\section{Photon emission in a locally constant crossed field}

\subsection{Premises and conventions}

We use Heaviside--Lorentz units with $\hbar=c=1$ and the metric $(+,-,-,-)$. The electron has mass $m$ and charge $e<0$, and $\alpha=e^2/4\pi$. Bold symbols denote two-vectors in the $xy$ plane. The light-front coordinates are $\phi=t-z$ and $\zeta=(t+z)/2$, so that $d^4x=d\phi\,d\zeta\,d^2\mathbf x$. With $p_-=p^0-p^z$, a four-momentum on the mass shell obeys
\begin{equation}
p_\mu x^\mu=p_-\zeta+\frac{m^2+\mathbf p^2}{2p_-}\,\phi-\mathbf p\cdot\mathbf x ,
\end{equation}
and the same holds for a photon with $m=0$. The derivation rests on four premises.
\begin{enumerate}
\item The laser is a prescribed plane wave with transverse potential $\mathbf A(\phi)$. Its fields $\mathbf E=-\mathbf A'(\phi)$ and $\mathbf B=\hat z\times\mathbf E$ are perpendicular and of equal magnitude $E$ (crossed), and they vanish outside a finite range of $\phi$.
\item The electron obeys the Dirac equation in this wave. Its coupling to the quantised radiation field is taken to first order and is switched off adiabatically for $|\phi|\to\infty$.
\item The initial spin is averaged over. The final spin and the photon polarisation are summed over.
\item The field is locally constant: in the interference between emission at $\phi_1$ and at $\phi_2$, it is replaced by its value at the midpoint. The condition that this imposes is obtained in Eq.~\eqref{lcf:range}.
\end{enumerate}

\subsection{Electron states in the wave}

In terms of the Pauli matrices we choose the Dirac matrices
\begin{equation}
\hat\alpha_{1,2}=\begin{pmatrix}0&i\sigma_{1,2}\\-i\sigma_{1,2}&0\end{pmatrix},\quad
\hat\alpha_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\hat\beta=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
The potential is independent of $\zeta$ and $\mathbf x$, so $p_-$ and the canonical momentum $\mathbf p$ are conserved. The kinetic transverse momentum is $\mathbf P(\phi)=\mathbf p-e\mathbf A(\phi)$. Since $\partial_t+\partial_z=\partial_\zeta$ and $\partial_t-\partial_z=2\partial_\phi$, the Dirac equation for the upper and lower two-spinors $\xi$ and $\eta$ reads
\begin{equation}
i\partial_\zeta\xi=D\eta,\qquad 2i\partial_\phi\eta=D^\dagger\xi,\qquad D=m+i\boldsymbol\sigma\cdot\mathbf P .
\end{equation}
The first equation gives $\xi=D\eta/p_-$. Because $D^\dagger D=m^2+\mathbf P^2$, the second then reduces to a scalar equation, whose solution is the Volkov state
\begin{equation}\label{lcf:volkov}
\psi_p=\frac{1}{\sqrt{p_-}}\begin{pmatrix}Dw\\p_-w\end{pmatrix}
\exp\left[-ip_-\zeta+i\mathbf p\cdot\mathbf x-i\int^\phi\frac{m^2+\mathbf P^2}{2p_-}\,d\phi'\right],
\end{equation}
with a constant unit spinor $w$. Its current through a surface of constant $\phi$ is $\psi_p^\dagger(1-\hat\alpha_3)\psi_p=2p_-$. The density of states that belongs to this normalisation is $dp_-\,d^2\mathbf p/[(2\pi)^3\,2p_-]$, and likewise for the photon.

\subsection{Emission amplitude}

Let the photon have momentum $k$ and a real polarisation vector with transverse part $\mathbf n$, $\mathbf n^2=1$, and with $n^0=n^z=\mathbf n\cdot\mathbf k/k_-$, so that $n_\mu k^\mu=0$. The first-order amplitude is
\begin{equation}
S=-ie\int d^4x\;\psi_{p'}^\dagger\left[n^0(1-\hat\alpha_3)-\hat{\boldsymbol\alpha}\cdot\mathbf n\right]\psi_p\,e^{ik_\mu x^\mu}.
\end{equation}
The integrals over $\zeta$ and $\mathbf x$ give $(2\pi)^3$ times delta functions that impose $p_-'=p_--k_-$ and $\mathbf p'=\mathbf p-\mathbf k$. We define
\begin{equation}
\delta=\frac{k_-}{p_-},\qquad \bar\delta=1-\delta,\qquad \mathbf Q(\phi)=\mathbf P(\phi)-\frac{\mathbf k}{\delta},
\end{equation}
where $0<\delta<1$. The initial and final kinetic momenta are then $\mathbf P=\mathbf Q+\mathbf k/\delta$ and $\mathbf P_f=\mathbf Q+\bar\delta\,\mathbf k/\delta$. The remaining integral is
\begin{equation}
\mathcal M=\int d\phi\;w'^\dagger V(\phi)\,w\;e^{i\Phi(\phi)} .
\end{equation}
Collecting the exponents of the three waves gives
\begin{equation}\label{lcf:phase}
\frac{d\Phi}{d\phi}=\frac{m^2+\mathbf P_f^2}{2\bar\delta p_-}+\frac{\mathbf k^2}{2\delta p_-}-\frac{m^2+\mathbf P^2}{2p_-}
=b\,(m^2+\mathbf Q^2),\qquad b=\frac{\delta}{2\bar\delta p_-}.
\end{equation}
Multiplying out the spinors of Eq.~\eqref{lcf:volkov} gives
\begin{equation}
\begin{split}
\sqrt{\bar\delta}\,V&=\frac{2\bar\delta}{\delta}\,\mathbf n\cdot\mathbf k-i(m-i\boldsymbol\sigma\cdot\mathbf P_f)\,\boldsymbol\sigma\cdot\mathbf n+i\bar\delta\,\boldsymbol\sigma\cdot\mathbf n\,(m+i\boldsymbol\sigma\cdot\mathbf P)\\
&=-(2-\delta)\,\mathbf Q\cdot\mathbf n-i\delta\,\sigma_3(\mathbf Q\times\mathbf n)_z-i\delta\,m\,\boldsymbol\sigma\cdot\mathbf n .
\end{split}
\end{equation}
The second line follows from $(\boldsymbol\sigma\cdot\mathbf Q)(\boldsymbol\sigma\cdot\mathbf n)=\mathbf Q\cdot\mathbf n+i\sigma_3(\mathbf Q\times\mathbf n)_z$; the terms containing $\mathbf k$ explicitly cancel.

The three terms of $V$ are orthogonal under the trace. Labelling quantities at $\phi_1$ and $\phi_2$ by 1 and 2, and summing over two orthogonal directions $\mathbf n$, we obtain from premise 3
\begin{equation}\label{lcf:trace}
T=\frac12\sum_{\mathbf n}\mathrm{tr}\,V_1V_2^\dagger=2g\,\mathbf Q_1\cdot\mathbf Q_2+2(g-2)m^2,\qquad g=\bar\delta+\frac1{\bar\delta},
\end{equation}
where $(2-\delta)^2+\delta^2=2g\bar\delta$ and $\delta^2=(g-2)\bar\delta$ were used.

\subsection{Probability in a plane wave}

In $|S|^2$ one factor of $(2\pi)^3$ times the delta functions becomes the normalisation volume in $(\zeta,\mathbf x)$. This volume cancels on division by the norm of the initial state, which is $2p_-$ times the same volume. Integration over the final electron momentum supplies the factor $1/(2p_-')$, so the emission probability is
\begin{equation}\label{lcf:prob}
dW=\frac{e^2}{4\bar\delta p_-^2}\,\frac{d\delta\,d^2\mathbf k}{(2\pi)^3\,2\delta}\int d\phi_1\,d\phi_2\;T\,e^{i(\Phi_1-\Phi_2)} .
\end{equation}
To remove $\mathbf k$ from $T$, we introduce $\boldsymbol\Delta=\mathbf Q_1-\mathbf Q_2=\mathbf P_1-\mathbf P_2$ and rewrite Eq.~\eqref{lcf:trace} as
\begin{equation}
T=g\,(m^2+\mathbf Q_1^2)+g\,(m^2+\mathbf Q_2^2)-4m^2-g\boldsymbol\Delta^2 .
\end{equation}
By Eq.~\eqref{lcf:phase}, $(m^2+\mathbf Q^2)e^{\pm i\Phi}$ is a total derivative, whose integral vanishes under adiabatic switching. The first two terms therefore drop out.

We now set $\phi=(\phi_1+\phi_2)/2$ and $\tau=\phi_1-\phi_2$, and denote by $\langle\dots\rangle$ the average over the interval between $\phi_2$ and $\phi_1$. Then
\begin{equation}
\Phi_1-\Phi_2=b\tau\left(M^2+\langle\mathbf Q\rangle^2\right),\qquad M^2=m^2+\langle\mathbf P^2\rangle-\langle\mathbf P\rangle^2 .
\end{equation}
The momentum $\mathbf k$ enters through $\langle\mathbf Q\rangle=\langle\mathbf P\rangle-\mathbf k/\delta$ alone, and its integral is Gaussian. With a convergence factor at large $|\mathbf k|$ that is removed afterwards,
\begin{equation}
\int d^2\mathbf k\;e^{ib\tau\langle\mathbf Q\rangle^2}=\frac{i\pi\delta^2}{b\,(\tau+i0)} .
\end{equation}
Inserting this in Eq.~\eqref{lcf:prob} yields the spectrum for any pulse shape,
\begin{equation}\label{lcf:pw}
\frac{dW}{d\delta}=-\frac{i\alpha m^2}{2\pi p_-}\int d\phi\int\frac{d\tau}{\tau+i0}\left(1+\frac{g\boldsymbol\Delta^2}{4m^2}\right)e^{ib\tau M^2}.
\end{equation}

\subsection{Locally constant field}

Since $d\mathbf P/d\phi=e\mathbf E$, premise 4 makes $\mathbf P$ linear over the interval, and
\begin{equation}\label{lcf:local}
\boldsymbol\Delta^2=e^2E^2\tau^2,\qquad M^2=m^2+\frac{e^2E^2\tau^2}{12},
\end{equation}
with $E=E(\phi)$. We introduce the quantum parameter $\chi$ and two scaled variables,
\begin{equation}
\chi=\frac{|e|E\,p_-}{m^3},\qquad y=\frac{2\delta}{3\chi(1-\delta)},\qquad u=\frac{|e|E\,\tau}{2m}.
\end{equation}
Then $\boldsymbol\Delta^2/4m^2=u^2$, and the phase $b\tau M^2$ becomes $\theta=\tfrac32y\,(u+u^3/3)$. The integrand of the $\phi$ integral in Eq.~\eqref{lcf:pw} now depends on the local field alone and defines a rate,
\begin{equation}\label{lcf:rateI}
\frac{dW}{d\phi\,d\delta}=-\frac{i\alpha m^2}{2\pi p_-}\,(I_{-1}+gI_1),\qquad I_j=\int_C du\;u^je^{i\theta}.
\end{equation}
The contour $C$ follows the real axis and passes above $u=0$. By Cauchy's theorem it can be deformed into the two rays $u=i+re^{5i\pi/6}$ and $u=i+re^{i\pi/6}$, $r\ge0$, on which
\begin{equation}\label{lcf:decay}
|e^{i\theta}|=\exp\left[-y\left(1+\tfrac34r^2+\tfrac12r^3\right)\right].
\end{equation}
All the integrals then converge absolutely and may be differentiated under the integral sign.

With $X=(3y/2)^{2/3}$, the substitution $v=\sqrt X\,u$ turns $I_0$ into the Airy integral $\int dv\,e^{i(Xv+v^3/3)}=2\pi\,\mathrm{Ai}(X)$, divided by $\sqrt X$, and $I_1$ into its derivative divided by $iX$. The relations of $\mathrm{Ai}$ and $\mathrm{Ai}'$ to the modified Bessel functions $K_\nu$ give
\begin{equation}
I_0=\frac{2\pi\,\mathrm{Ai}(X)}{\sqrt X}=\frac{2}{\sqrt3}K_{1/3}(y),\qquad
I_1=\frac{2\pi\,\mathrm{Ai}'(X)}{iX}=\frac{2i}{\sqrt3}K_{2/3}(y).
\end{equation}
For $I_{-1}$ we use $\int_C(1+u^2)e^{i\theta}du=0$, which holds because the integrand is a total derivative. Hence $I_2=-I_0$ and
\begin{equation}
\frac{dI_{-1}}{dy}=\frac{3i}{2}\left(I_0+\frac{I_2}{3}\right)=iI_0,\qquad
I_{-1}=-\frac{2i}{\sqrt3}\int_y^\infty K_{1/3}(y')\,dy' .
\end{equation}
The integration constant is fixed by Eq.~\eqref{lcf:decay}, according to which $I_{-1}\to0$ for $y\to\infty$.

On the classical orbit the electron has the energy $\varepsilon=[p_-+(m^2+\mathbf P^2)/p_-]/2$, and $d\phi/dt=1-v_z=p_-/\varepsilon$. Multiplying Eq.~\eqref{lcf:rateI} by this factor gives the rate per unit time,
\begin{equation}\label{lcf:result}
\frac{dW}{dt\,d\delta}=\frac{\alpha m^2}{\sqrt3\,\pi\varepsilon}\left[\left(1-\delta+\frac{1}{1-\delta}\right)K_{2/3}(y)-\int_y^\infty K_{1/3}(y')\,dy'\right].
\end{equation}
For $\varepsilon\gg m$, with electron and photon both moving at small angles to the $-z$ direction, $p_-\simeq2\varepsilon$ and $k_-\simeq2k^0$, so $\delta$ is the fraction of the energy carried by the photon.

To make premise 4 quantitative, let the field vary on the scale $1/\omega_L$ in $\phi$, and put $a=|e|E/(m\omega_L)$, so that $\omega_L\tau=2u/a$. Both $\boldsymbol\Delta^2$ and $M^2$ are even in $\tau$. The terms omitted in Eq.~\eqref{lcf:local} are therefore of relative order $u^2/a^2$ in $\boldsymbol\Delta^2$ and of order $yu^5/a^2$ in the phase. By Eq.~\eqref{lcf:decay} the integrals are formed at $|u|\lesssim\max(1,y^{-1/3})$. Both omitted terms are small there if
\begin{equation}\label{lcf:range}
a\gg1,\qquad a^{-3}\ll y\ll a^2 .
\end{equation}

\subsection{Total rate}

The integral of Eq.~\eqref{lcf:result} over $0<\delta<1$ defines the total rate $dW/dt=(\alpha m^2/\varepsilon)\,R(\chi)$. In terms of $y$ we have $\bar\delta=(1+3\chi y/2)^{-1}$, $\delta=\tfrac32\chi y\bar\delta$ and $d\delta=\tfrac32\chi\bar\delta^2dy$. An integration by parts turns the second term into $\int_0^\infty\delta\,K_{1/3}\,dy$, with vanishing boundary terms, so
\begin{equation}\label{lcf:total}
R(\chi)=\frac{\sqrt3\,\chi}{2\pi}\int_0^\infty dy\;\bar\delta\left[(1+\bar\delta^2)K_{2/3}(y)-yK_{1/3}(y)\right].
\end{equation}

For $\chi\to0$, $\bar\delta$ tends to 1 from below, and dominated convergence applies. The Mellin integral
\begin{equation}
\int_0^\infty y^{s-1}K_\nu(y)\,dy=2^{s-2}\,\Gamma\!\left(\frac{s-\nu}{2}\right)\Gamma\!\left(\frac{s+\nu}{2}\right),\qquad s>|\nu|,
\end{equation}
gives $\int_0^\infty K_{2/3}\,dy=\pi$ and $\int_0^\infty yK_{1/3}\,dy=\pi/3$. The integral in Eq.~\eqref{lcf:total} thus tends to $5\pi/3$, and
\begin{equation}\label{lcf:small}
\frac{dW}{dt}\simeq\frac{5}{2\sqrt3}\,\frac{\alpha m^2}{\varepsilon}\,\chi\simeq 1.44\,\frac{\alpha m^2}{\varepsilon}\,\chi,\qquad\chi\ll1 .
\end{equation}

For $\chi\to\infty$ we return to Eq.~\eqref{lcf:result}, where $y\to0$ at fixed $\delta$. The second term in the bracket is bounded by $\int_0^\infty K_{1/3}\,dy=\pi/\sqrt3$, while the first grows as
\begin{equation}
K_{2/3}(y)\simeq\tfrac12\Gamma(\tfrac23)\left(\frac{3\chi\bar\delta}{\delta}\right)^{2/3}.
\end{equation}
This form is also an upper bound, because $(y^{2/3}K_{2/3})'=-y^{2/3}K_{1/3}<0$, so the limit may be taken under the integral. In terms of Euler's beta function $B$,
\begin{equation}
\int_0^1g\left(\frac{\bar\delta}{\delta}\right)^{2/3}d\delta=B(\tfrac13,\tfrac83)+B(\tfrac13,\tfrac23)=\frac{28\pi}{9\sqrt3},
\end{equation}
and therefore
\begin{equation}\label{lcf:large}
\frac{dW}{dt}\simeq\frac{14\,\Gamma(\tfrac23)}{27}\,\frac{\alpha m^2}{\varepsilon}\,(3\chi)^{2/3}\simeq 1.46\,\frac{\alpha m^2}{\varepsilon}\,\chi^{2/3},\qquad\chi\gg1 .
\end{equation}

\subsection{Numerical illustration}

An electron of energy 10 GeV collides head-on with a wave of intensity 10²² W/cm$^2$. As a model we take the flat part of a circularly polarised pulse with an assumed wavelength $2\pi/\omega_L$ of 800 nm. There $E$ is constant and the intensity equals $E^2$, which corresponds to a field of 1.94 × 10¹⁴ V/m. The parameters are $a=48.4$ and $\chi=5.74$. With $|\mathbf P|=ma$, the energy $\varepsilon$ exceeds its initial value by $m^2a^2/(2p_-)$, or 15 keV, and the rate scale $\alpha m^2/\varepsilon$ is 0.289 fs$^{-1}$. Equation~\eqref{lcf:result} gives the following values, all of which satisfy Eq.~\eqref{lcf:range}.
\begin{center}
\begin{tabular}{ccc}
\hline
$\delta$ & $y$ & $dW/(dt\,d\delta)$ in fs$^{-1}$\\
\hline
0.1 & 0.0129 & 1.99\\
0.5 & 0.116 & 0.498\\
0.9 & 1.05 & 0.231\\
\hline
\end{tabular}
\end{center}
Quadrature of Eq.~\eqref{lcf:total} gives $R=4.06$, of which 5.2\% comes from $y<a^{-3}$, below the range of Eq.~\eqref{lcf:range}. The limiting forms \eqref{lcf:small} and \eqref{lcf:large} would give 8.29 and 4.68, both larger than $R$. The interval $u=1$ corresponds to the time $2\varepsilon/(m^2\chi)$, or 0.0088 fs. The emission probability within this time is $2\alpha R/\chi=0.010$, small compared with one. The total emission rate of the model is 1.18 fs$^{-1}$, and its inverse, the mean time to the first emission, is 0.850 fs.

The total rate bends gradually from linear growth to growth as $\chi^{2/3}$ and stays below both limiting forms throughout. The figure shows $R(\chi)$ of Eq.~\eqref{lcf:total} on logarithmic axes, together with the straight lines of Eqs.~\eqref{lcf:small} and \eqref{lcf:large}. The example, marked at $\chi=5.74$, lies in the transition region, where neither limit is accurate.

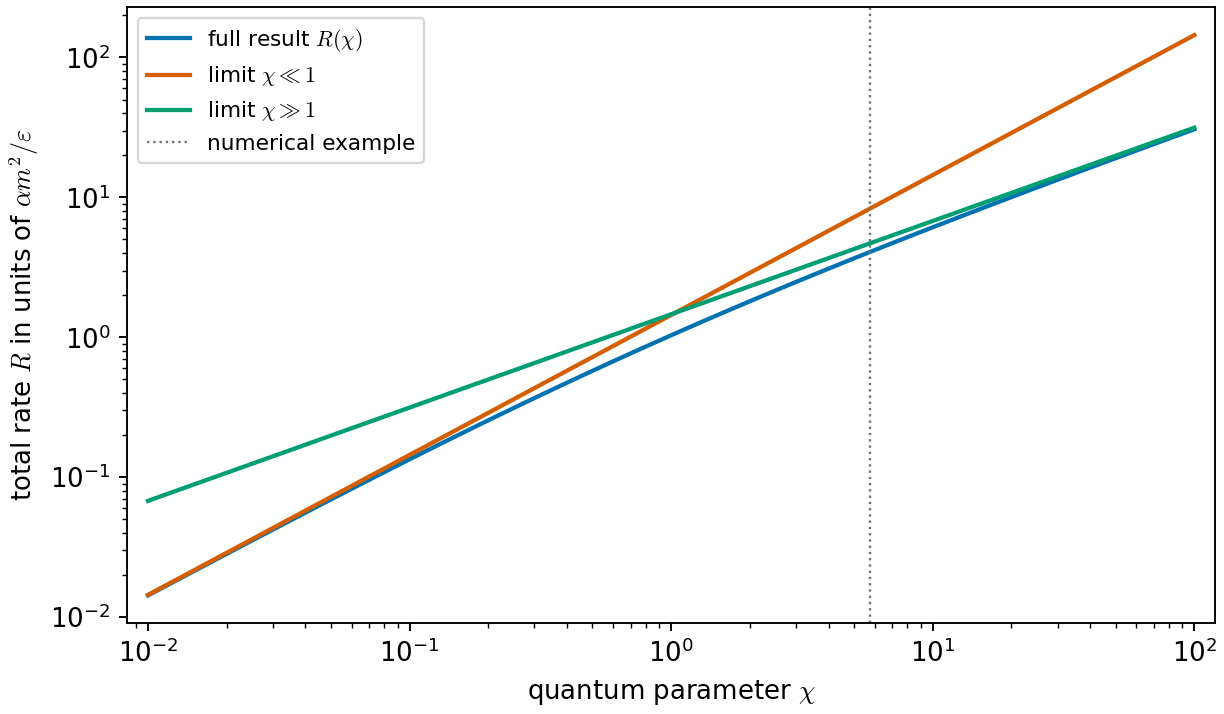

